Dear colleague,

The rate at which a gas carries a solid from one end of a sealed tube to the other follows from the stoichiometry of the transport reaction, the law of diffusion and the equilibria at the two ends. I derive it here in the form of Sch\"afer's diffusion formula, determine the mean temperature that belongs in it, and bound the error made by treating the gaseous product as dilute. I then evaluate it for a model of molybdenum trioxide in water vapour.

\paragraph{Conventions and premises.}
The transport reaction is
\begin{equation}
i\,\mathrm{A(s)} + k\,\mathrm{B(g)} \rightleftharpoons j\,\mathrm{C(g)},
\label{eq:reaction}
\end{equation}
with positive coefficients $i$, $k$ and $j$. Here A is the solid to be moved, B is the transport agent, and C is the gas that carries A in bound form. The tube has a constant cross-section $S$, and the gas fills the interval $0\le z\le L$ along its axis. Solid A is present at both ends. I call the end at $z=0$ the source and give it the index 1; the end at $z=L$ is the sink and has the index 2. Their temperatures are $T_1$ and $T_2$. Fluxes count as positive towards the sink. The transport rate $\dot n_A$ is the amount of A, in moles per unit time, that disappears at the source, so a negative value means that the two ends exchange their roles. The gas constant is $R$.

The premises are these.

\begin{enumerate}
\item The gas is an ideal mixture of B and C, with no third species.
\item The total pressure $P$ is uniform. The state of the gas is the same over each cross-section, and there is no circulating flow such as buoyant convection. Your furnace imposes a continuous temperature profile $T(z)$.
\item The state is steady, and $S$ and $L$ are held fixed: the displacement of the solid surfaces by growth and consumption is left out.
\item Reaction~\eqref{eq:reaction} is the sole reaction. It takes place at the two end surfaces, and neither in the gas nor on the wall between them.
\item The gas is a continuum in which C diffuses, relative to the molar average motion, according to Fick's law in the mole fraction. Thermal diffusion is left out. The binary diffusion coefficient $D$ is a continuous positive function of temperature and total pressure and does not depend on composition.
\item At each end surface the gas is in equilibrium, at the local temperature, with pure solid A of unit activity.
\item The product C is dilute: its mole fraction is small compared with 1 throughout the tube.
\end{enumerate}

I shall hold the last premise back until the transport equation has been integrated, so that you can see what it changes. With $x(z)$ the mole fraction of C, the first two premises give the total molar concentration $c$ and the partial pressures as
\begin{equation}
c(z)=\frac{P}{R\,T(z)},\qquad p_C=xP,\qquad p_B=(1-x)P .
\label{eq:gas}
\end{equation}

\paragraph{Step 1: stoichiometry ties the fluxes together.}
Let $N_B$ and $N_C$ be the molar flux densities of the two gases in the frame of the tube, and $c_B$ and $c_C$ their concentrations. Between the ends neither gas is made or consumed (premise 4), so each obeys a continuity equation without a source term:
\begin{equation}
\frac{\partial c_B}{\partial t}+\frac{\partial N_B}{\partial z}=0,\qquad
\frac{\partial c_C}{\partial t}+\frac{\partial N_C}{\partial z}=0 .
\label{eq:continuity}
\end{equation}
In the steady state the time derivatives vanish. Hence $N_B$ and $N_C$ are independent of $z$, and it is enough to find them at one place.

Take the source, and let $\omega$ be the extent of reaction per unit time there. In unit time $i\omega$ moles of A disappear, $k\omega$ moles of B are consumed and $j\omega$ moles of C are formed. Nothing accumulates at the surface in a steady state, so the C that is formed must leave and the B that is consumed must arrive:
\begin{equation}
\dot n_A=i\omega,\qquad S N_C=j\omega,\qquad S N_B=-k\omega .
\label{eq:balance}
\end{equation}
Because the fluxes are constant, the same balance at the sink makes the reaction run backwards there at the rate $\omega$. The sink therefore gains A as fast as the source loses it. Eliminating $\omega$ gives
\begin{equation}
\dot n_A=\frac{i}{j}\,S N_C,\qquad N_B=-\frac{k}{j}\,N_C .
\label{eq:stoich}
\end{equation}
The total molar flux density is then
\begin{equation}
N_B+N_C=sN_C,\qquad s=1-\frac{k}{j}.
\label{eq:stefan}
\end{equation}
If the reaction changes the number of gas molecules, $s$ differs from zero and the gas as a whole drifts along the tube, although the tube is closed. This drift is the Stefan flow. Since $k$ and $j$ are positive, $s<1$.

\paragraph{Step 2: the flux law.}
The molar average velocity of the gas is $(N_B+N_C)/c$. Moving at this velocity, the concentration $xc$ of C gives the flux density $x(N_B+N_C)$. By premise 5 the diffusive flux density $-cD\,dx/dz$ is added to it:
\begin{equation}
N_C=x\,(N_B+N_C)-cD\,\frac{dx}{dz}.
\label{eq:fick}
\end{equation}
The corresponding equation for B, with $1-x$ in place of $x$, is the total flux density minus Eq.~\eqref{eq:fick}, so it adds no condition. Inserting Eq.~\eqref{eq:stefan} and collecting the terms in $N_C$, we have
\begin{equation}
N_C\,(1-sx)=-cD\,\frac{dx}{dz}.
\label{eq:ode}
\end{equation}
The factor $1-sx$ is positive, because $s<1$ and $0\le x\le1$. Thus C flows towards the smaller mole fraction, and $x$ is monotonic along the tube.

\paragraph{Step 3: integration along the tube.}
The product $cD$ depends on position through $T(z)$ and is independent of $x$. Equation~\eqref{eq:ode} therefore separates:
\begin{equation}
N_C\,\frac{dz}{cD}=-\frac{dx}{1-sx}.
\label{eq:separated}
\end{equation}
I integrate from the source, where $x=x_1$, to the sink, where $x=x_2$. The constant $N_C$ comes out of the integral on the left, and the minus sign on the right reverses the limits:
\begin{equation}
N_C\,W(L)=\Phi,\qquad
W(z)=\int_0^z\frac{dz'}{cD},\qquad
\Phi=\int_{x_2}^{x_1}\frac{dx}{1-sx}.
\label{eq:integrated}
\end{equation}
The diffusion resistance $W(L)$ contains the length, the temperature profile and the diffusion coefficient. The driving term $\Phi$ contains the compositions at the ends and the stoichiometry. For $s\ne0$ an antiderivative of $1/(1-sx)$ is $-s^{-1}\ln(1-sx)$, and for $s=0$ the integrand is 1, so that
\begin{equation}
\Phi=\frac{1}{s}\ln\frac{1-sx_2}{1-sx_1}\quad(s\ne0),\qquad
\Phi=x_1-x_2\quad(s=0).
\label{eq:phi}
\end{equation}
The second expression is also the limit of the first as $s\to0$.

\paragraph{Step 4: the mean temperature.}
With $c$ from Eq.~\eqref{eq:gas}, and writing $D(T)$ for the diffusion coefficient at the pressure $P$ of the tube, the resistance is
\begin{equation}
W(L)=\frac{R}{P}\int_0^L\frac{T(z)}{D(T(z))}\,dz .
\label{eq:resistance}
\end{equation}
The integrand is continuous. By the mean value theorem for integrals there is a point in the tube at which it equals its average. I call the temperature at that point $T_*$:
\begin{equation}
\frac{T_*}{D(T_*)}=\frac{1}{L}\int_0^L\frac{T(z)}{D(T(z))}\,dz,\qquad
W(L)=\frac{R\,T_*L}{P\,D(T_*)} .
\label{eq:tstar}
\end{equation}
This defines the mean temperature, and it also tells you that $D$ is to be taken at that same temperature. Combining Eqs.~\eqref{eq:stoich}, \eqref{eq:integrated} and \eqref{eq:tstar} gives the transport rate under premises 1 to 6, at any dilution:
\begin{equation}
\dot n_A=\frac{i}{j}\,\frac{D(T_*)\,S\,P}{R\,T_*L}\;\Phi .
\label{eq:general}
\end{equation}

\paragraph{Step 5: the dilute limit.}
Apply the mean value theorem once more, now to the integral for $\Phi$ in Eq.~\eqref{eq:integrated}. There is a mole fraction $\bar x$ between $x_1$ and $x_2$ such that
\begin{equation}
\Phi=\frac{x_1-x_2}{1-s\bar x}.
\label{eq:meanx}
\end{equation}
By premise 7, $\bar x$ is small, and to leading order the denominator is 1. Then $P\Phi$ becomes $P(x_1-x_2)$, which by Eq.~\eqref{eq:gas} is the difference between the partial pressures $p_{C,1}$ at the source and $p_{C,2}$ at the sink. Equation~\eqref{eq:general} turns into Sch\"afer's diffusion formula,
\begin{equation}
\boxed{\;\dot n_A=\frac{i}{j}\,\frac{D(T_*)\,S}{R\,T_*L}\,\bigl(p_{C,1}-p_{C,2}\bigr)\;}
\label{eq:schaefer}
\end{equation}
which holds under premises 1 to 7, with $T_*$ defined by Eq.~\eqref{eq:tstar}.

Equation~\eqref{eq:meanx} also gives the error of this last step. The rate~\eqref{eq:schaefer} is the rate~\eqref{eq:general} multiplied by $1-s\bar x$, so its relative error $\varepsilon$ obeys
\begin{equation}
|\varepsilon|=|s|\,\bar x\le\left|1-\frac{k}{j}\right|\max(x_1,x_2).
\label{eq:bound}
\end{equation}
For $j>k$ the Stefan flow runs in the direction in which C travels, and the dilute formula underestimates the magnitude of the rate. For $j<k$ the flow opposes C, and the formula overestimates it. For $j=k$ there is no Stefan flow, and Eqs.~\eqref{eq:general} and \eqref{eq:schaefer} coincide at every composition.

Notice that the driving quantity is a difference of partial pressures, divided by one common $RT_*$. If the two partial pressures are equal, nothing is transported, even though the concentrations $p_{C,1}/(RT_1)$ and $p_{C,2}/(RT_2)$ then differ between ends of unequal temperature.

\paragraph{Step 6: the mean temperature for a linear profile.}
To evaluate $T_*$, I add two premises: the temperature varies linearly along the tube, with $T_1\ne T_2$, and the diffusion coefficient follows a power law with a constant exponent $n$,
\begin{equation}
T(z)=T_1+(T_2-T_1)\frac{z}{L},\qquad
D(T)=D_m\left(\frac{T}{T_m}\right)^{n}.
\label{eq:profile}
\end{equation}
Here $T_m=(T_1+T_2)/2$ is the arithmetic mean and $D_m$ is the diffusion coefficient at $T_m$ and $P$. The ratio $T/D$ is now proportional to $T^{1-n}$. Changing the variable in Eq.~\eqref{eq:tstar} from $z$ to $T$ gives, for $n$ different from 1 and 2,
\begin{equation}
T_*^{\,1-n}=\frac{1}{T_1-T_2}\int_{T_2}^{T_1}T^{1-n}\,dT
=\frac{T_1^{2-n}-T_2^{2-n}}{(2-n)(T_1-T_2)} .
\label{eq:tpower}
\end{equation}
For $n=3/2$ the right-hand side is $2/(\sqrt{T_1}+\sqrt{T_2})$, because $T_1-T_2$ factors into the difference and the sum of the square roots. Hence
\begin{equation}
T_*=\left(\frac{\sqrt{T_1}+\sqrt{T_2}}{2}\right)^{2}\qquad(n=3/2).
\label{eq:troot}
\end{equation}

If you use $T_m$ in place of $T_*$, both in the denominator of Eq.~\eqref{eq:schaefer} and in $D$, the rate is multiplied by the average of $(T/T_m)^{1-n}$ over the tube. To find this factor, write $T=T_m(1+\delta v)$, with $\delta=(T_1-T_2)/(2T_m)$ and $v=1-2z/L$. In the binomial series the odd powers of $v$ average to zero, the quadratic term has the coefficient $n(n-1)\delta^2/2$, and $v^2$ averages to $1/3$. Therefore
\begin{equation}
\frac{1}{2}\int_{-1}^{1}(1+\delta v)^{1-n}\,dv
=1+\frac{n(n-1)}{6}\,\delta^2+O(\delta^4).
\label{eq:arith}
\end{equation}
For a linear profile, the arithmetic mean thus gives the rate with a relative error of second order in the temperature difference.

\paragraph{Step 7: the partial pressures at the ends.}
Premise 6 fixes $x_1$ and $x_2$ through the law of mass action. With the standard pressure $p^\circ$, the equilibrium constant of reaction~\eqref{eq:reaction} as written is
\begin{equation}
K(T)=\frac{(p_C/p^\circ)^j}{(p_B/p^\circ)^k}
=\left(\frac{P}{p^\circ}\right)^{j-k}\frac{x^j}{(1-x)^k}.
\label{eq:massaction}
\end{equation}
The logarithmic derivative of the right-hand side with respect to $x$ is $j/x+k/(1-x)$, which is positive. As $x$ goes from 0 to 1, the right-hand side rises from zero to infinity. Each end therefore has one equilibrium composition, and at the common pressure $P$ the end with the larger $K$ has the larger $x$.

The temperature dependence of $K$ is given by the van 't Hoff equation, $d\ln K/dT=\Delta H^\circ/(RT^2)$, where $\Delta H^\circ$ is the standard enthalpy of the reaction as written. I take $\Delta H^\circ$ to be constant between $T_1$ and $T_2$. With $K_m=K(T_m)$, integration gives
\begin{equation}
K(T)=K_m\exp\left[-\frac{\Delta H^\circ}{R}\left(\frac1T-\frac1{T_m}\right)\right].
\label{eq:vanthoff}
\end{equation}
The direction of transport follows. If the reaction is endothermic, the hotter end has the larger $K$ and the larger $x$, and the solid moves from hot to cold. If it is exothermic, the solid moves from cold to hot.

For dilute C we may put $p_B=P$ to leading order in Eq.~\eqref{eq:massaction} and solve for the partial pressure:
\begin{equation}
p_C=p^\circ K^{1/j}\left(\frac{P}{p^\circ}\right)^{k/j},\qquad
\frac{dp_C}{dT}=\frac{p_C\,\Delta H^\circ}{jRT^2}.
\label{eq:dilutep}
\end{equation}
To first order in $T_1-T_2$, the pressure difference in Eq.~\eqref{eq:schaefer} is this derivative at $T_m$ times $T_1-T_2$, and $T_*$ may be replaced by $T_m$. With $p_{C,m}$ the pressure~\eqref{eq:dilutep} at $T_m$, the linearised rate is
\begin{equation}
\dot n_A\simeq\frac{i}{j^2}\,
\frac{D_m S\,p_{C,m}\,\Delta H^\circ\,(T_1-T_2)}{R^2\,T_m^3\,L}.
\label{eq:linear}
\end{equation}

Suppose further that $D$ is inversely proportional to $P$ at fixed temperature. Equations~\eqref{eq:schaefer} and \eqref{eq:dilutep} then make the dilute rate proportional to $P^{k/j-1}=P^{-s}$. For $j=k$ the rate is independent of the total pressure, as long as the premises hold: a larger filling raises the partial pressures of C by the same factor by which it lowers $D$.

\paragraph{Step 8: the total pressure of the sealed tube.}
In a closed tube you set $P$ through the amount $n_0$ of B that you seal in with the solid. Each mole of C has used up $k/j$ moles of B, so the amount of B plus $k/j$ times the amount of C remains equal to $n_0$. Since $1-x+(k/j)x=1-sx$, this condition reads
\begin{equation}
n_0=\frac{PS}{R}\int_0^L\frac{1-sx(z)}{T(z)}\,dz .
\label{eq:filling}
\end{equation}
For $s=0$, and to leading order in $x$ for any $s$, the numerator is 1. With the linear profile the integral is then a logarithm:
\begin{equation}
n_0=\frac{PSL}{R}\,\frac{\ln(T_1/T_2)}{T_1-T_2}.
\label{eq:fillinglinear}
\end{equation}
The problem is now closed. The filling gives $P$, the two equilibria give the partial pressures at the ends, and Eq.~\eqref{eq:schaefer} gives the rate.

\paragraph{Numerical illustration: molybdenum trioxide in dilute water vapour.}
Take a model in which the trioxide is carried by the single reaction
\begin{equation}
\mathrm{MoO_3(s)}+\mathrm{H_2O(g)}\rightleftharpoons\mathrm{MoO_2(OH)_2(g)},
\label{eq:moly}
\end{equation}
so that $i=k=j=1$ and $s=0$. The tube has $L=10$~cm and $S=2$~cm$^2$. It is filled with water vapour at low density and with no other gas, to a working pressure $P=10$~kPa. The temperature falls linearly from $T_1=925$~K to $T_2=875$~K, about the mean $T_m=900$~K.

The following are assumed parameters of the model: an equilibrium constant $K_m=0.001$, a reaction enthalpy $\Delta H^\circ=150$~kJ/mol, a diffusion coefficient $D_m=10$~cm$^2$/s at $T_m$ and $P$, and an exponent $n=1.5$. The results below belong to this model and are not measured properties of molybdenum trioxide.

The assumed enthalpy is positive, so the oxide moves to the colder end. Equation~\eqref{eq:vanthoff} gives $K(T_1)=1.72\,K_m$ and $K(T_2)=0.564\,K_m$. The law of mass action reduces to $K=x/(1-x)$, or $x=K/(1+K)$, and the mole fractions of the carrier are 0.172\,\% at the source and 0.0564\,\% at the sink. The partial pressures are
\begin{equation}
p_{C,1}=17.16\ \mathrm{Pa},\qquad
p_{C,2}=5.64\ \mathrm{Pa}.
\label{eq:numbersp}
\end{equation}
From Eq.~\eqref{eq:troot}, $T_*=899.83$~K, and from Eq.~\eqref{eq:profile}, $D(T_*)=9.997$~cm$^2$/s. Sch\"afer's formula then gives
\begin{equation}
\dot n_A=\frac{D(T_*)\,S\,(p_{C,1}-p_{C,2})}{R\,T_*L}
=3.08\ \mathrm{nmol/s}.
\label{eq:numbersrate}
\end{equation}
Because $s=0$, the bound~\eqref{eq:bound} vanishes and there is no correction for Stefan flow. Using $T_m$ in place of $T_*$ would raise the rate by 96 parts per million, in agreement with Eq.~\eqref{eq:arith}. The linearised formula~\eqref{eq:linear} gives 2.98~nmol/s, which is lower than the rate~\eqref{eq:numbersrate} by 3.4\,\%.

The same solution shows what premise 4 demands of the wall of your tube. For $s=0$, integrating Eq.~\eqref{eq:separated} up to a point $z$ gives $x_1-x(z)=N_CW(z)$. For $n=3/2$ and the linear profile, $W(z)$ is proportional to $\sqrt{T_1}-\sqrt{T(z)}$, so that
\begin{equation}
x(z)=x_1-(x_1-x_2)\,\frac{\sqrt{T_1}-\sqrt{T(z)}}{\sqrt{T_1}-\sqrt{T_2}}.
\label{eq:xprofile}
\end{equation}
At the middle of the tube the ratio $x/(1-x)$ is 1.15 times the local equilibrium constant $K_m$. The gas there is supersaturated with respect to the solid, so in this model premise 4 amounts to the condition that no oxide nucleates on the wall between the ends.

Compared with the local equilibrium value $K/(1+K)$, the steady mole fraction $x(z)$ of Eq.~\eqref{eq:xprofile} is higher everywhere inside the tube, and the two meet only at the ends, where premise 6 makes them equal. The figure shows both for the linear fall of temperature from 925~K to 875~K, with $K_m=0.001$ and $\Delta H^\circ=150$~kJ/mol. Diffusion keeps the profile almost straight while the equilibrium curve sags below it, so the condition applies to the whole length of your wall.

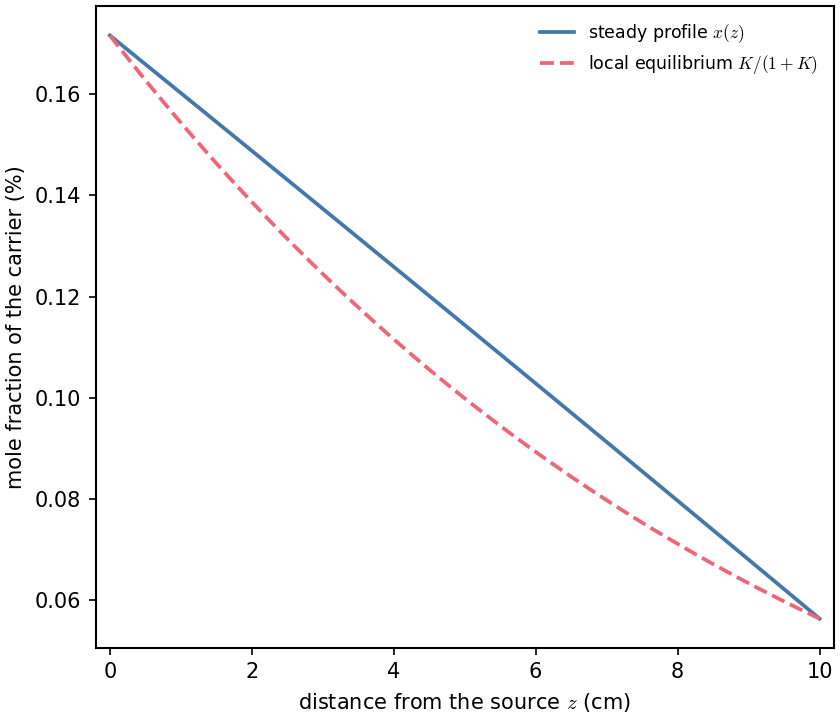

With a formula mass of 143.95~amu for $\mathrm{MoO_3}$, the rate~\eqref{eq:numbersrate} moves 38.3~mg of oxide in one day of steady transport. By Eq.~\eqref{eq:fillinglinear}, with a molecular mass of 18.015~amu for water, the filling that produces the working pressure is 0.482~mg. The amount of oxide moved in that day is 10 times the amount of water sealed in, the water being released at the sink and returned to the source by diffusion.